Dear colleague,

A $\ln r_{12}$ term in a wave function for H$^-$ brings $r_{12}^{-2}$ into the kinetic energy, and Sack's expansion of $r_{12}^v$ handles both.

\textbf{Problem.} Model H$^-$, with a fixed nucleus, by the unnormalised spatial singlet function
\begin{equation}
\Psi=\Phi f,\qquad \Phi=\frac{\zeta^3}{\pi}e^{-\zeta(r_1+r_2)},\qquad f=1+b\ln\frac{r_{12}}{a_0}.
\end{equation}
Here $r_1,r_2$ are the electron--nucleus distances, $r_{12}$ is the electron separation and $a_0=0.529$~\AA{} is the Bohr radius. The values $\zeta=1.3$~\AA$^{-1}$ and $b=0.3$ are assumed, so the results belong to this model. Angle brackets denote averages over the normalised density $\Phi^2$.

(a) Find the Legendre coefficients of $\ln(r_{12}/a_0)$ and $r_{12}^{-2}$ for $l\le3$ at $r_1=0.5$~\AA{} and $r_2=1.0$~\AA.

(b) Find the overlap $S=\langle f\rangle$ of $\Psi$ with $\Phi$, and the term $K=(\hbar^2/2m_e)\sum_i\langle|\nabla_i f|^2\rangle$ of the kinetic-energy integral.

\textbf{Solution.} Let $r_<$ and $r_>$ be the smaller and larger radius, $t=r_</r_><1$, and $x$ the cosine of the angle between the position vectors. For real $v$,
\begin{equation}
r_{12}^v=r_>^v(1-2tx+t^2)^{v/2}=\sum_{l=0}^\infty R_{vl}P_l(x).
\end{equation}
In the power series in $t$, each $t^n$ multiplies a polynomial in $x$ of degree at most $n$ with the parity of $n$. Hence $R_{vl}=\sum_{k\ge0}c_k r_<^{l+2k}r_>^{v-l-2k}$.

Since $\nabla_1^2r_{12}^v=\nabla_2^2r_{12}^v$ and $\nabla^2(r^nP_l)=(n-l)(n+l+1)r^{n-2}P_l$, matching powers gives
\begin{equation}
\frac{c_{k+1}}{c_k}=\frac{(k+l-v/2)\,(k-(v+1)/2)}{(k+1)(k+l+3/2)}.
\end{equation}
Write $(a)_l=a(a+1)\cdots(a+l-1)$, with $(a)_0=1$. The coefficient of $t^lx^l$ in the power series is $2^l(-v/2)_l/l!$, and that of $x^l$ in $P_l$ is $2^l(1/2)_l/l!$. Their ratio is $c_0$, which yields Sack's formula
\begin{equation}\label{sack}
R_{vl}=\frac{(-v/2)_l}{(1/2)_l}\,r_>^v\,t^l\,{}_2F_1\!\left(l-\frac v2,-\frac{v+1}{2};l+\frac32;t^2\right).
\end{equation}

(a) The coefficients $L_l$ of $\ln(r_{12}/a_0)$ are the $v$-derivatives of $R_{vl}/a_0^v$ at $v=0$. There $(-v/2)_n$, for $n\ge1$, vanishes with slope $-(n-1)!/2$. Using also $(-1/2)_k/(3/2)_k=-1/(4k^2-1)$, you obtain from (\ref{sack})
\begin{equation}
L_0=\ln\frac{r_>}{a_0}+\sum_{k=1}^\infty\frac{t^{2k}}{2k(4k^2-1)},
\end{equation}
\begin{equation}
L_l=-\frac{(l-1)!}{2\,(1/2)_l}\,t^l\,{}_2F_1\!\left(l,-\frac12;l+\frac32;t^2\right),\qquad l\ge1.
\end{equation}
For $v=-2$, write $r_{12}^2=2r_1r_2(z-x)$ with $z=(r_1^2+r_2^2)/(2r_1r_2)>1$. Projection on $P_l$ expresses the coefficient (\ref{sack}) through a Legendre function of the second kind:
\begin{equation}
R_{-2,l}=\frac{(2l+1)\,Q_l(z)}{2r_1r_2},\qquad Q_l(z)=\frac12\int_{-1}^1\frac{P_l(x)}{z-x}\,dx.
\end{equation}
Your radii give $t=0.500$ and $z=1.25$, so that
\begin{center}
\begin{tabular}{crr}
$l$ & $L_l$ & $R_{-2,l}$ (\AA$^{-2}$)\\
\hline
0 & $0.6792$ & $1.099$\\
1 & $-0.4740$ & $1.120$\\
2 & $-0.1542$ & $0.753$\\
3 & $-0.0608$ & $0.454$
\end{tabular}
\end{center}

Summing $L_lP_l(x)$ with the coefficients just found rebuilds $\ln(r_{12}/a_0)$; the figure compares the partial sums with the exact function of $x$ at $r_1=0.5$~\AA{} and $r_2=1.0$~\AA. The $l=0$ term is the angular average, and the higher terms supply the fall towards $x=1$, where the electrons are closest. You can see that the sum through $l=3$ errs most there, lying above the exact value by 0.047.

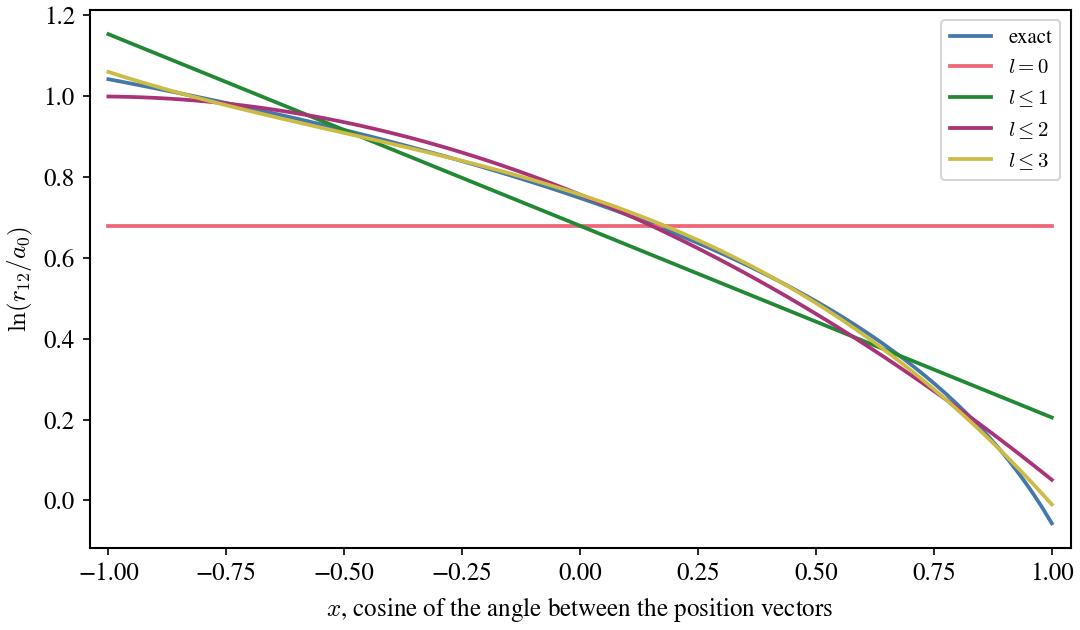

(b) Because $\Phi$ is independent of angles, the terms with $l\ge1$ average to zero. Direct integration over $x$ gives
\begin{equation}
R_{v0}=r_>^v\,\frac{(1+t)^{v+2}-(1-t)^{v+2}}{2(v+2)\,t},
\end{equation}
with $v=-2$ understood as a limit. Counting both orderings of the radii, the weight is $32\zeta^6r_>^5t^2e^{-2\zeta r_>(1+t)}\,dr_>\,dt$. Integrate over $r_>$ and substitute $y=(1-t)/(1+t)$; for $v>-3$,
\begin{equation}\label{mom}
\begin{split}
\langle r_{12}^v\rangle&=\frac{\Gamma(v+6)}{32(v+2)(2\zeta)^v}\int_0^1(1-y^2)(1-y^{v+2})\,dy\\
&=\frac{(v+4)(v+6)\,\Gamma(v+3)}{48\,(2\zeta)^v}.
\end{split}
\end{equation}
Dividing by $a_0^v$ and differentiating at $v=0$, with $\Gamma'(3)/\Gamma(3)=3/2-\gamma$ and $\gamma$ Euler's constant, gives
\begin{equation}
\left\langle\ln\frac{r_{12}}{a_0}\right\rangle=\frac{23}{12}-\gamma-\ln(2\zeta a_0)=1.020,
\end{equation}
so $S=1+b\langle\ln(r_{12}/a_0)\rangle=1.31$.

Finally, $|\nabla_if|^2=b^2/r_{12}^2$ for each electron, and (\ref{mom}) gives $\langle r_{12}^{-2}\rangle=2\zeta^2/3$. Therefore
\begin{equation}
\begin{split}
K&=\frac{\hbar^2}{m_e}\,b^2\,\frac{2\zeta^2}{3}\\
&=(7.620\ \text{eV\,\AA}^2)\,(0.3)^2\,(1.127\ \text{\AA}^{-2})=0.773\ \text{eV}.
\end{split}
\end{equation}
Both $S$ and $K$ are thus finite, although $\Psi$ diverges logarithmically where the electrons meet.

With best wishes